# Release time of strips and discs in epitaxial lift-off

## 1. Geometry and premises

A sacrificial layer of thickness $h$ lies between a substrate and a membrane. Etchant attacks the layer from its exposed edge and leaves a liquid-filled gap behind a receding front. The **release time** is the time at which the last of the layer vanishes.

Two shapes are treated.

- **Strip:** infinitely long, of width $2R$, etched from both long edges. The coordinate $x$ runs inward from one edge, and the front stands at $x=s(t)$. The two halves are mirror images, so release occurs at $s=R$.
- **Disc:** of radius $R$, etched from the whole rim. The coordinate $\rho$ is the distance from the axis, and the front stands at $\rho=r(t)$. Release occurs at $r=0$.

Concentrations are numbers of molecules per volume of liquid.

| Symbol | Meaning | Dimension |
|---|---|---|
| $N$ | formula units per volume of the sacrificial solid | length⁻³ |
| $n$ | reactant molecules consumed per formula unit | none |
| $c$ | reactant concentration in the gap | length⁻³ |
| $C$ | value of $c$ at the edge | length⁻³ |
| $c_s$ | value of $c$ at the front | length⁻³ |
| $D$ | diffusivity of the reactant | length² time⁻¹ |
| $k$ | surface rate constant | length time⁻¹ |
| $v$ | speed of the front into the solid | length time⁻¹ |

**P1. Walls.** Membrane and substrate are inert and impermeable. They stay flat and a distance $h$ apart until release.

**P2. Solid.** The sacrificial layer is uniform. One reactant dissolves it, with fixed stoichiometry $n$.

**P3. Surface reaction.** The reaction is irreversible and of first order. It consumes $kc_s$ reactant molecules per unit front area and unit time, with the same $k$ for every orientation of the front. By this convention $k$ counts reactant molecules; a constant $k'$ that counts formula units enters as $k=nk'$.

**P4. Transport.** The liquid in the gap is at rest, the dissolved material taking up the volume of the solid it replaces. The reactant moves by Fick's law with constant $D$. Products stay dissolved and change neither $k$ nor $D$. The temperature is constant.

**P5. Edge and start.** The bath holds $c=C$ at the edge for all $t>0$. At $t=0$ the front coincides with the edge and is perpendicular to the walls.

**P6. Quasi-steady supply.** Storage of reactant in the gap is dropped: at each instant the profile is the steady one for the current position of the front. Section 2 states this as a limit. Section 6 works without it and bounds the error it causes.

## 2. The moving-boundary problem

### Reduction to one coordinate

By P1 no flux crosses the walls. By P5 the edge value and the initial front do not vary across the thickness. A concentration that is uniform across the thickness therefore meets the wall conditions. It gives the same reaction rate at every height, so the front stays perpendicular to the walls.

By P3 and P5 nothing varies along the strip or around the disc. The front of the strip stays straight and that of the disc stays circular. Fick's law and conservation of reactant give

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2},\qquad 0<x<s\quad\text{(strip)},\tag{1}$$

$$\frac{\partial c}{\partial t}=\frac{D}{\rho}\,\frac{\partial}{\partial\rho}\left(\rho\,\frac{\partial c}{\partial\rho}\right),\qquad r<\rho<R\quad\text{(disc)}.\tag{2}$$

### Balance of solid at the front

In a time $dt$ a front element of area $A$ sweeps the volume $Av\,dt$. That volume holds $NAv\,dt$ formula units, which need $nNAv\,dt$ reactant molecules. By P3 the reaction consumes $kc_sA\,dt$ molecules. Equating the two,

$$nNv=kc_s,\tag{3}$$

with $v=\dot s$ for the strip and $v=-\dot r$ for the disc. A dot denotes $d/dt$.

### Balance of reactant at the front

Let $j$ be the diffusive flux toward the front, evaluated at the front. It feeds the reaction, and it fills the newly opened volume to the concentration $c_s$:

$$j=kc_s+vc_s.\tag{4}$$

The front of the strip moves toward larger $x$ and that of the disc toward smaller $\rho$. Hence

$$j=-D\,\frac{\partial c}{\partial x}\bigg|_{x=s}\quad\text{(strip)},\qquad j=+D\,\frac{\partial c}{\partial\rho}\bigg|_{\rho=r}\quad\text{(disc)}.$$

The thickness $h$ appears in none of (1)–(4): the cross-section for supply and the reacting area are both proportional to it. Under P1–P5 the release time is independent of $h$.

### Scales

Define

$$\varepsilon=\frac{C}{nN},\qquad v_0=\varepsilon k,\qquad L=\frac{D}{k},\qquad \mathrm{Da}=\frac{kR}{D}=\frac{R}{L}.\tag{5}$$

- $\varepsilon$ is the reactant held in a volume of bath liquid, divided by the reactant needed to dissolve the same volume of solid.
- $v_0$ is, by (3), the speed of a front exposed to the edge concentration.
- $L$ is the length over which the diffusive conductance $D/L$ equals $k$.
- $\mathrm{Da}$ is the Damköhler number of the structure.

For the strip put $u=c/C$, $u_s=c_s/C$, $\xi=x/R$, $\sigma=s/R$ and $\tau=\varepsilon Dt/R^2$. Equation (3) gives $v=\varepsilon ku_s$. Equations (1), (3) and (4) become

$$\varepsilon\,\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2},\qquad \frac{d\sigma}{d\tau}=\mathrm{Da}\,u_s,\qquad -\frac{\partial u}{\partial\xi}\bigg|_{\xi=\sigma}=\mathrm{Da}\,u_s\,(1+\varepsilon u_s).$$

The parameter $\varepsilon$ multiplies the two storage terms and no other. The same scaling gives the same structure for the disc. P6 means setting $\varepsilon=0$ in these scaled equations. In the original variables, the left sides of (1) and (2) are replaced by zero, (3) is kept, and (4) becomes

$$j=kc_s.\tag{6}$$

## 3. The strip

**Profile.** With $\partial^2c/\partial x^2=0$ the profile is linear. The end values $c(0)=C$ and $c(s)=c_s$ fix it:

$$c(x)=C-(C-c_s)\,\frac{x}{s},\qquad j=\frac{D\,(C-c_s)}{s}.$$

**Front concentration.** Insert this flux in (6):

$$\frac{D\,(C-c_s)}{s}=kc_s\quad\Longrightarrow\quad c_s=\frac{C}{1+ks/D}.$$

The flux is then

$$j=\frac{C}{1/k+s/D}.\tag{7}$$

The denominator is a sum of two resistances: $1/k$ for the reaction and $s/D$ for diffusion along the gap.

**Motion of the front.** By (3) and (6), $nN\dot s=j$. Separate the variables:

$$dt=\frac{nN}{C}\left(\frac1k+\frac sD\right)ds.$$

Integrate from $s=0$ at $t=0$:

$$t(s)=\frac{nN}{C}\left(\frac sk+\frac{s^2}{2D}\right).\tag{8}$$

**Undercut against time.** With (5), equation (8) reads $s+s^2/(2L)=v_0t$. Its positive root is

$$s(t)=L\left(\sqrt{1+\frac{2v_0t}{L}}-1\right).$$

For $v_0t\ll L$ this tends to $v_0t$. For $v_0t\gg L$ it tends to $\sqrt{2Lv_0t}=\sqrt{2\varepsilon Dt}$, which does not contain $k$.

**Release.** Set $s=R$ in (8):

$$t_{\mathrm{strip}}=\frac{nN}{C}\left(\frac Rk+\frac{R^2}{2D}\right).\tag{9}$$

The speed $v=v_0/(1+s/L)$ falls throughout the etch. Its lowest value, reached at release, is $v_0/(1+\mathrm{Da})$.

## 4. The disc

**Profile.** The steady form of (2) says that $\rho\,\partial c/\partial\rho$ is constant: the same number of molecules per unit time crosses every cylinder between rim and front. Integrating once more gives a profile linear in $\ln\rho$. The end values $c(R)=C$ and $c(r)=c_s$ fix it:

$$c(\rho)=C-(C-c_s)\,\frac{\ln(R/\rho)}{\ln(R/r)}.$$

Since $d\ln(R/\rho)/d\rho=-1/\rho$, the flux toward the front is

$$j=\frac{D\,(C-c_s)}{r\ln(R/r)}.$$

**Front concentration.** This flux has the form found for the strip, with $s$ replaced by the effective diffusion length

$$\ell(r)=r\ln\frac Rr.\tag{10}$$

Equation (6) therefore gives

$$c_s=\frac{C}{1+k\ell/D},\qquad j=\frac{C}{1/k+\ell/D}.\tag{11}$$

**Motion of the front.** By (3) and (6), $-nN\dot r=j$. Separate the variables and integrate from $r=R$ at $t=0$:

$$t(r)=\frac{nN}{C}\left[\frac{R-r}{k}+\frac{G(r)}{D}\right],\qquad G(r)=\int_r^R\rho\ln\frac R\rho\,d\rho.\tag{12}$$

Integration by parts gives

$$\int\rho\ln\frac R\rho\,d\rho=\frac{\rho^2}{2}\ln\frac R\rho+\int\frac{\rho}{2}\,d\rho=\frac{\rho^2}{2}\ln\frac R\rho+\frac{\rho^2}{4}+\text{const}.$$

The logarithm vanishes at the upper limit, so

$$G(r)=\frac{R^2-r^2}{4}-\frac{r^2}{2}\ln\frac Rr.\tag{13}$$

**Release.** As $r\to0$, $r^2\ln(R/r)\to0$ and $G\to R^2/4$. Hence

$$t_{\mathrm{disc}}=\frac{nN}{C}\left(\frac Rk+\frac{R^2}{4D}\right).\tag{14}$$

**Slowest point.** The speed is $v=v_0/(1+\ell/L)$. The length $\ell$ vanishes at $r=R$ and as $r\to0$. Its derivative $d\ell/dr=\ln(R/r)-1$ is zero at $r=R/e$, and its second derivative $-1/r$ is negative. So $\ell$ has its maximum there, equal to $R/e$, and

$$v_{\min}=\frac{v_0}{1+\mathrm{Da}/e}\qquad\text{at}\quad r=\frac Re.\tag{15}$$

The front of the disc slows down until $r=R/e$. It then speeds up and returns to $v_0$ at release.

**Comparison at equal undercut.** The inequality $\ln y\le y-1$, with $y=R/r$, gives $\ell\le R-r$. At the same undercut $s=R-r$, the diffusion resistance of the disc is thus no larger than that of the strip, and its front is at least as fast.

## 5. Result and consequences

Let $m=1$ for the strip and $m=2$ for the disc. Under P1–P6, equations (9) and (14) combine into

$$\boxed{\,t_{\mathrm{rel}}=\frac{nN}{C}\left(\frac Rk+\frac{R^2}{2mD}\right)=\frac{R}{v_0}\left(1+\frac{\mathrm{Da}}{2m}\right)\,}\tag{16}$$

The release time is the sum of a reaction time and a diffusion time:

$$t_{\mathrm{rel}}=t_k+t_D,\qquad t_k=\frac{R}{\varepsilon k},\qquad t_D=\frac{R^2}{2m\,\varepsilon D}.\tag{17}$$

The reaction time is the same for both shapes. The diffusion time of the disc is half that of the strip. Both times are proportional to $nN/C$.

**Controlling step.** The share of diffusion in the release time is

$$f=\frac{t_D}{t_{\mathrm{rel}}}=\frac{\mathrm{Da}}{2m+\mathrm{Da}}.\tag{18}$$

The two times are equal at $R=2L$ for the strip and at $R=4L$ for the disc. Reaction takes the larger share below this size and diffusion above it. The crossover size does not depend on $C$, $n$ or $N$.

**Sensitivities.** Since $t_k\propto R/k$ and $t_D\propto R^2/D$, logarithmic differentiation of (17) gives

$$\frac{\partial\ln t_{\mathrm{rel}}}{\partial\ln R}=1+f,\qquad \frac{\partial\ln t_{\mathrm{rel}}}{\partial\ln k}=-(1-f),\qquad \frac{\partial\ln t_{\mathrm{rel}}}{\partial\ln D}=-f.$$

The size exponent rises from 1 at small $\mathrm{Da}$ to 2 at large $\mathrm{Da}$. Raising $k$ at fixed $\varepsilon$ and $D$ cannot bring the release time below $t_D$.

**Shape.** At equal $R$,

$$\frac{t_{\mathrm{disc}}}{t_{\mathrm{strip}}}=\frac{1+\mathrm{Da}/4}{1+\mathrm{Da}/2}=\frac12+\frac{1}{2+\mathrm{Da}}.\tag{19}$$

The ratio falls monotonically from 1 to 1/2 as $\mathrm{Da}$ grows.

**Largest size for a given time.** Set $t_{\mathrm{rel}}=t_*$ in (16). This gives the quadratic $R^2+2mLR-2mLv_0t_*=0$, with positive root

$$R_*=mL\left(\sqrt{1+\frac{2v_0t_*}{mL}}-1\right).\tag{20}$$

Because $t_{\mathrm{rel}}$ increases with $R$, every structure of that shape with $R\le R_*$ is free by the time $t_*$.

**Constants from release times.** Divide (16) by $R$:

$$\frac{t_{\mathrm{rel}}}{R}=\frac{1}{\varepsilon k}+\frac{R}{2m\,\varepsilon D}.$$

For one shape, $t_{\mathrm{rel}}/R$ is a linear function of $R$. The intercept gives $\varepsilon k$ and the slope gives $\varepsilon D$. Intercept divided by slope equals $2mL$, so $L$ follows without knowledge of $\varepsilon$. Separate values of $k$ and $D$ require $\varepsilon$ as well.

## 6. Error of the quasi-steady premise

Drop P6. Keep P1–P5, and let $c$ be a smooth, non-negative solution of the full equations (1)–(4). The plan is to integrate the diffusion equation against a weight that solves the steady equation and vanishes at the edge. That weight is $x$ for the strip and $\ln(R/\rho)$ for the disc.

### Bounds on the concentration

By the maximum principle for the diffusion equation, the largest value of $c$ up to any time is taken on the boundary of the gap or in the initial state. The gap starts with zero length, so the candidates are the edge and the front.

A positive maximum at the front would need $c$ to be non-decreasing toward the front, that is $j\le0$. But (3) and (4) give $j=(k+v)c_s>0$ for $c_s>0$. The maximum therefore lies at the edge, and

$$0\le c\le C.\tag{21}$$

### Strip

Define the moment

$$M_1(t)=\int_0^{s}x\,c\,dx.$$

Differentiate by the Leibniz rule and use (1):

$$\dot M_1=s\,c_s\,v+D\int_0^s x\,\frac{\partial^2c}{\partial x^2}\,dx.$$

Integrate by parts:

$$D\int_0^s x\,\frac{\partial^2c}{\partial x^2}\,dx=D\left[x\,\frac{\partial c}{\partial x}-c\right]_0^s=-sj+D\,(C-c_s).$$

By (4), $vc_s-j=-kc_s$, so

$$\dot M_1=DC-(ks+D)\,c_s.$$

By (3), $c_s=nN\dot s/k$, so

$$\dot M_1=DC-nN\left(s+\frac Dk\right)\dot s.$$

Every term is now a time derivative. Integrate from $t=0$, where $s=0$ and $M_1=0$, and divide by $DC$:

$$t=\frac{nN}{C}\left(\frac sk+\frac{s^2}{2D}\right)+\frac{M_1}{DC}.\tag{22}$$

This is (8) plus one term. By (21), $0\le M_1\le Cs^2/2$. At release the added term lies between 0 and $R^2/(2D)$.

### Disc

Define the moment

$$M_2(t)=\int_r^R\rho\,\ln\frac R\rho\;c\,d\rho.$$

The lower limit moves with $\dot r=-v$. The Leibniz rule, (2) and (10) give

$$\dot M_2=\ell\,c_s\,v+D\int_r^R\ln\frac R\rho\;\frac{\partial}{\partial\rho}\left(\rho\,\frac{\partial c}{\partial\rho}\right)d\rho.$$

Integrate by parts. The boundary term vanishes at the rim and equals $-\ell j$ at the front. The remaining integral is $D\int_r^R(\partial c/\partial\rho)\,d\rho=D(C-c_s)$. Thus

$$\dot M_2=\ell\,(vc_s-j)+D\,(C-c_s)=DC-(k\ell+D)\,c_s,$$

where (4) was used in the last step. By (3), $c_s=-nN\dot r/k$, so

$$\dot M_2=DC+nN\left(\ell+\frac Dk\right)\dot r.$$

Integrate from $t=0$, where $r=R$ and $M_2=0$, and divide by $DC$:

$$t=\frac{nN}{C}\left[\frac{R-r}{k}+\frac{G(r)}{D}\right]+\frac{M_2}{DC}.\tag{23}$$

This is (12) plus one term. The weight is non-negative in the gap, so (21) gives $0\le M_2\le C\,G(r)$. At release the added term lies between 0 and $R^2/(4D)$.

### Combined bound

Let $t_{\mathrm{full}}$ be the release time under P1–P5. For both shapes,

$$0\le t_{\mathrm{full}}-t_{\mathrm{rel}}\le\frac{R^2}{2mD}=\varepsilon\,t_D.\tag{24}$$

Divide by $t_{\mathrm{rel}}$ and use (18):

$$0\le\frac{t_{\mathrm{full}}-t_{\mathrm{rel}}}{t_{\mathrm{rel}}}\le\varepsilon f<\varepsilon.\tag{25}$$

Equation (16) is therefore a lower bound on the release time, with a relative error below $C/(nN)$ at every Damköhler number. Its range of validity is P1–P5 together with $C\ll nN$.

## 7. Illustration: InAlAs release layer below an InP-based membrane

Take a model of an InAlAs layer between an InP substrate and an InP-based membrane. Substrate and membrane are assumed inert, and the etch is assumed to obey P1–P5. One formula unit contains one arsenic atom and one group-III atom.

The following parameters are assumed. The results belong to the model and are not properties of the materials.

- Formula density: $N$ = 2 × 10²² cm⁻³.
- Reactant molecules per formula unit: $n$ = 6.
- Diffusivity in the gap: $D$ = 5 × 10⁻⁶ cm²/s.
- Surface constant: $k$ = 10⁻³ cm/s.

The bath holds the edge at $C$ = 6 × 10²⁰ cm⁻³. Compare a strip of half-width $R$ = 150 µm with a disc of the same radius.

**Scales.** From (5), $\varepsilon$ = 0.00500, $v_0$ = 50 nm/s, $L$ = 50 µm and $\mathrm{Da}$ = 3.

**Times and speeds.**

| Quantity | Strip | Disc |
|---|---|---|
| Reaction time $t_k$, from (17), in s | 3000 | 3000 |
| Diffusion time $t_D$, from (17), in s | 4500 | 2250 |
| **Release time** $t_{\mathrm{rel}}$, from (16), in s | **7500** | **5250** |
| Diffusion share $f$, from (18) | 0.600 | 0.429 |
| Lowest front speed, in nm/s | 12.5 | 23.8 |
| Bound (24) on the added time, in s | 22.50 | 11.25 |
| Bound (25) on the relative error, in % | 0.300 | 0.214 |

**Reading the table.**

- Here $2<\mathrm{Da}<4$. Diffusion takes the larger share of the time for the strip, and reaction takes the larger share for the disc.
- The front of the strip is slowest at release. That of the disc is slowest at $r=R/e$ = 55.2 µm.
- By (19), the disc is free after 0.700 times the release time of the strip.
- By (25), the quasi-steady premise changes either release time by less than 1 %.

**Size limit.** Allow an etch time $t_*$ = 3600 s. By (20), the largest strip released in that time has a half-width of 93.2 µm, and the largest disc has a radius of 114 µm. Both limits lie below 150 µm, so neither structure of the table is free at $t_*$.

Strip and disc take nearly the same time when small, but a large disc needs only about half the time of the strip, as the plot of (16) against $R$ shows for fixed $v_0$ = 50 nm/s and $L$ = 50 µm. On the logarithmic axes each release time passes from the common reaction time $t_k$, of slope 1, to its own diffusion time $t_D$, of slope 2; the two contributions are equal at $2L$ = 100 µm for the strip and at $4L$ = 200 µm for the disc. The release times cross the horizontal line $t_*$ at the two size limits.

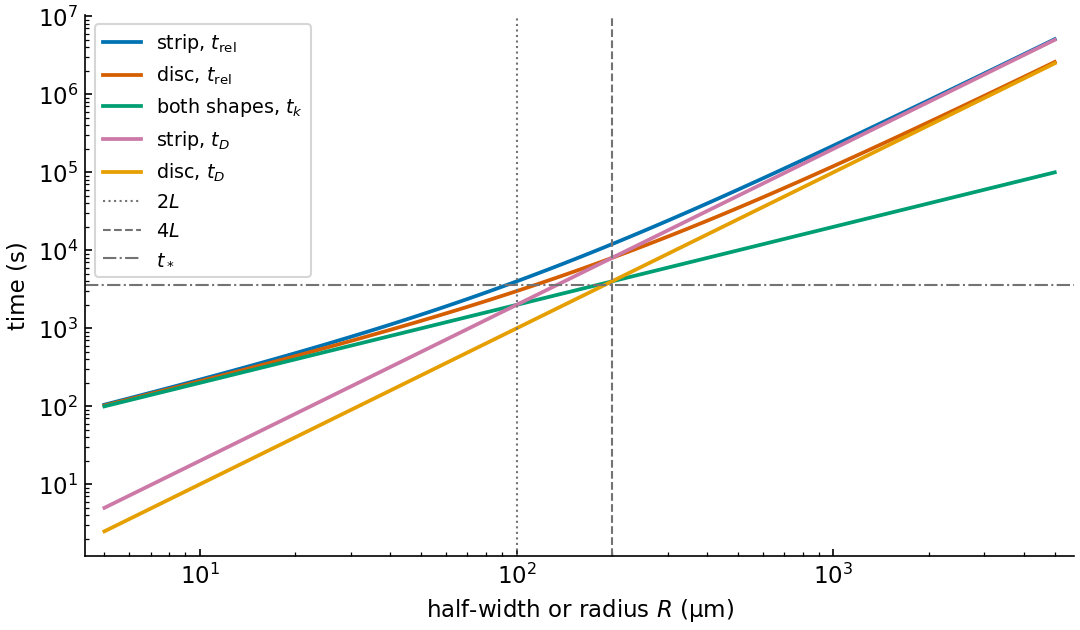

